## The line equation

**Student:** Your cells have an output conductance. A pulse that arrives while the bit line is high draws more current than the same pulse arriving later. The line must therefore weight early inputs more heavily, and the multiplication is spoiled.

**Lecturer:** Let's write down the model first. The line has a constant capacitance $C$ and is precharged to $V_0$. A comparator fires when the line voltage $V$, measured from the grounded sources, has fallen to $V_s$, with $0<V_s<V_0$. Cell $i$ stores a weight as its nominal current $I_i>0$. Its input is a gate pulse of duration $T_i$. When the pulse is on, the cell draws
$$I_i\left(1+\frac{V}{V_A}\right),\qquad V_s\le V\le V_0,$$
and when it is off, the cell draws nothing. All cells share the same $V_A>0$. The conductance of cell $i$ is $I_i/V_A$, so what is common is the ratio of conductance to nominal current.

Let $x_i(t)$ be 1 during the pulse and 0 otherwise. Define the summed nominal current and the summed nominal charge,
$$s(t)=\sum_i I_i x_i(t),\qquad q(t)=\int_0^t s(t')\,dt'.$$
Charge conservation on the line gives
$$C\frac{dV}{dt}=-s(t)\left(1+\frac{V}{V_A}\right).$$
The claim is that the comparator fires when $q$ reaches
$$Q_s=C\,V_A\ln\frac{V_A+V_0}{V_A+V_s},$$
whatever the order of the pulses.

**Student:** But $q$ isn't the charge that leaves the line.

**Lecturer:** Correct. The charge that leaves by the time of firing is $C(V_0-V_s)$. The nominal charge is the bookkeeping quantity in which each pulse counts as $I_iT_i$, which is the product we want to compute.

## First derivation: a voltage scale that counts nominal charge

**Student:** Then show me that the voltage-dependent factor doesn't mix with the timing.

**Lecturer:** Assign to every line voltage the number
$$G(V)=C\int_V^{V_0}\frac{dv}{1+v/V_A}.$$
It depends on voltage alone, with no reference to time or to the pulses. Its derivative is $dG/dV=-C/(1+V/V_A)$. Along the actual discharge, the chain rule and the line equation give
$$\frac{dG}{dt}=-\frac{C}{1+V/V_A}\,\frac{dV}{dt}=s(t).$$
The factor $1+V/V_A$ has cancelled at each instant. Since $G(V_0)=0$ and $q(0)=0$, integration gives
$$G\big(V(t)\big)=q(t).$$

**Student:** The current jumps at each pulse edge. Can you integrate across the jumps?

**Lecturer:** Yes. The current is finite, so $V$ is continuous, and so is $G(V)$. Integrate between edges and add the pieces; the intermediate values of $G$ drop out.

The integrand in $G$ is positive, so $G$ decreases strictly with $V$. Each voltage then belongs to one value of $q$, and $V$ reaches $V_s$ precisely when $q$ reaches $G(V_s)$. With $u=V_A+v$,
$$G(V_s)=C\,V_A\int_{V_A+V_s}^{V_A+V_0}\frac{du}{u}=C\,V_A\ln\frac{V_A+V_0}{V_A+V_s}=Q_s.$$
No pulse order entered this value.

## Second derivation: multiplying pulse operators

**Student:** I distrust a change of scale that makes the difficulty vanish. Follow the pulses one by one.

**Lecturer:** Then let's drop $G$ and use matrices. Cut time at every pulse edge. In interval $k$, of duration $\tau_k$, a fixed set of cells is on and $s$ has a constant value $s_k$. Overlapping pulses are covered, because $s_k$ is the sum over the cells that are on. Put the voltage into a column with a constant second entry:
$$z=\begin{pmatrix}V\\1\end{pmatrix},\qquad \frac{dz}{dt}=-s_kMz,\qquad M=\begin{pmatrix}\dfrac{1}{CV_A}&\dfrac1C\\ 0&0\end{pmatrix}.$$
The first row is the line equation, and the second says that the constant stays constant. The interval acts on $z$ as $e^{-p_kM}$, where $p_k=s_k\tau_k$ is its nominal charge.

**Student:** Matrix exponentials can't be reordered in general.

**Lecturer:** Here every exponent is a multiple of the same $M$, so the exponents commute and
$$e^{-p_nM}\cdots e^{-p_2M}e^{-p_1M}=e^{-qM},\qquad q=p_1+p_2+\dots+p_n.$$
To evaluate the result, square the matrix:
$$M^2=\frac{1}{CV_A}M,\qquad\text{hence}\qquad M^n=\frac{1}{(CV_A)^{n-1}}M\quad(n\ge1).$$
The exponential series then sums to
$$e^{-qM}=1+\sum_{n=1}^{\infty}\frac{(-q)^n}{n!}\frac{M}{(CV_A)^{n-1}}=1+CV_A\left(e^{-q/(CV_A)}-1\right)M,$$
where the leading 1 is the unit matrix. Apply this to the starting column $(V_0,1)^T$. The first entry of $CV_AM(V_0,1)^T$ is $V_0+V_A$, so
$$V=V_0+\left(e^{-q/(CV_A)}-1\right)(V_0+V_A)=(V_A+V_0)\,e^{-q/(CV_A)}-V_A.$$
This voltage falls strictly as $q$ grows. Setting $V=V_s$ at $q=Q_s$ gives
$$e^{-Q_s/(CV_A)}=\frac{V_A+V_s}{V_A+V_0},$$
and the logarithm returns the claimed $Q_s$. If the crossing lies inside an interval, cut that interval at the crossing and keep the part before it.

## Where the early pulse's advantage goes

**Student:** My objection still stands. The early pulse does draw more current.

**Lecturer:** It does, so let's count. Take model short-channel cells with $V_A=$ 1 V. Assume $C=$ 100 fF, $V_0=$ 0.8 V and $V_s=$ 0.4 V. Assume also two cells: cell 1 with 100 nA for 40 ns, and cell 2 with 200 nA for 50 ns. Their nominal charges are 4 fC and 10 fC.

| Order | Voltage after first pulse (V) | Voltage after both (V) | Charge removed by cell 1 (fC) | Charge removed by cell 2 (fC) |
|---|---:|---:|---:|---:|
| 1, then 2 | 0.729 | 0.565 | 7.06 | 16.5 |
| 2, then 1 | 0.629 | 0.565 | 6.39 | 17.1 |

Cell 1 removes more charge when it goes first. By lowering the line, it also reduces what cell 2 removes afterwards. The two changes compensate, and the final voltage is the same.

This compensation shows in the line voltage plotted against time for both orders, with the second pulse directly after the first and $V_A=$ 1 V, $C=$ 100 fF, $V_0=$ 0.8 V and the two cells' currents and pulse durations held fixed. The curves separate while the pulses run, then meet at 90 ns, when both pulses have ended.

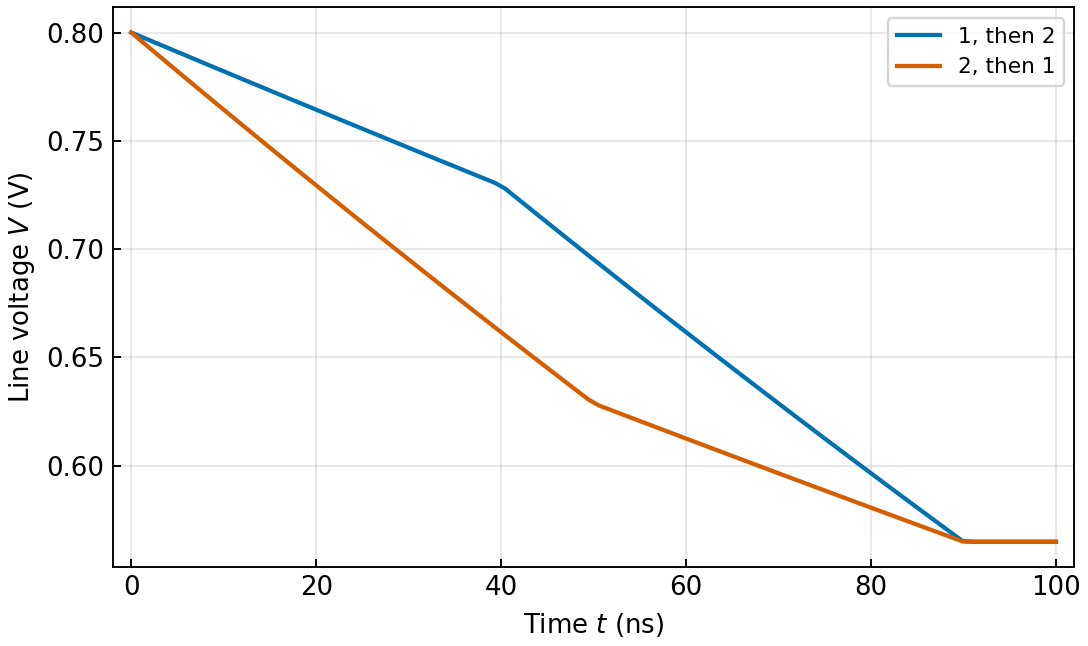

**Student:** So the comparator fires at the same time in either order?

**Lecturer:** That doesn't follow. The nominal charge at firing is fixed, but the clock time depends on how fast that charge is delivered. Let two cells have nominal currents $I$ and $2I$, each with a pulse of duration $Q_s/(2I)$, one directly after the other. If the weaker cell goes first, it delivers $Q_s/2$, and the stronger one needs a further $Q_s/(4I)$. Firing comes at $3Q_s/(4I)$. If the stronger cell goes first, firing comes at $Q_s/(2I)$.

## Turning the charge into a product

**Student:** Then how does a time become the answer? And $V_A$ is still sitting in $Q_s$, so where is the cancellation?

**Lecturer:** Let all input pulses finish before the crossing, which requires $\sum_i I_iT_i<Q_s$. Then switch on a reference cell with nominal current $I_r$ and the same $V_A$, and time it until the comparator fires. It must supply the missing nominal charge:
$$t_r=\frac{Q_s-\sum_i I_iT_i}{I_r}.$$
This time is independent of the input order. Repeat the discharge with no inputs and with the same $C$, $V_0$ and $V_s$. The reference time is now $t_0=Q_s/I_r$. Subtract:
$$t_0-t_r=\frac{1}{I_r}\sum_i I_iT_i.$$
The threshold charge has dropped out, and $V_A$ with it. What remains is the sum of weight times input.

For the model line, $Q_s=$ 25.1 fC, while the charge physically removed is 40 fC. With an assumed $I_r=$ 100 nA, the times are $t_0=$ 251 ns and $t_r=$ 111 ns. Their difference is 140 ns, equal to the summed nominal charge divided by $I_r$.

**Student:** And if the cells don't share $V_A$?

**Lecturer:** Then the pulse operators no longer commute. Give cells 1 and 2 the values $V_{A1}$ and $V_{A2}$, with matrices $M_1$ and $M_2$ of the same form as $M$. Multiplication gives
$$M_1M_2-M_2M_1=\frac{1}{C^2}\left(\frac1{V_{A1}}-\frac1{V_{A2}}\right)\begin{pmatrix}0&1\\0&0\end{pmatrix}.$$
For separate pulses with nominal charges $p_1$ and $p_2$, write $a=e^{-p_1/(CV_{A1})}$ and $b=e^{-p_2/(CV_{A2})}$. Cell 1 maps $V$ to $a(V+V_{A1})-V_{A1}$, and cell 2 maps it to $b(V+V_{A2})-V_{A2}$. Composing the maps in both orders and subtracting gives
$$V_{2\text{ then }1}-V_{1\text{ then }2}=(V_{A2}-V_{A1})(1-a)(1-b).$$
If cell 2 in the example has an assumed $V_{A2}=$ 2 V while cell 1 keeps 1 V, the two orders end 1.91 mV apart. The reference phase then starts from different voltages, and $t_r$ depends on the order.

## What each route assumes

**Student:** So what did each derivation assume?

**Lecturer:** Both use the same starting voltage, a constant $C$, no current from cells that are off, and one voltage factor shared by every conducting cell down to $V_s$. They differ in the rest.

- **The voltage scale** needs the shared factor to be positive, so that $G$ is strictly monotonic. It doesn't need the factor to be linear. For a continuous positive factor $f(V)$, the same cancellation gives $Q_s=C\int_{V_s}^{V_0}dV/f(V)$. The linear form enters when the integral is evaluated as a logarithm. The nominal current may vary during a pulse, provided it is integrable.
- **The pulse operators** need the factor to be linear in $V$, because that makes the evolution of $(V,1)^T$ a matrix equation. As written, they also need finitely many intervals with constant nominal current. They trace order independence to commuting matrices.

**Student:** Then my early pulse does draw extra current, but it gains no extra weight in the result.

**Lecturer:** Yes, under those shared premises. Its weight is $I_iT_i$ wherever it stands in the sequence.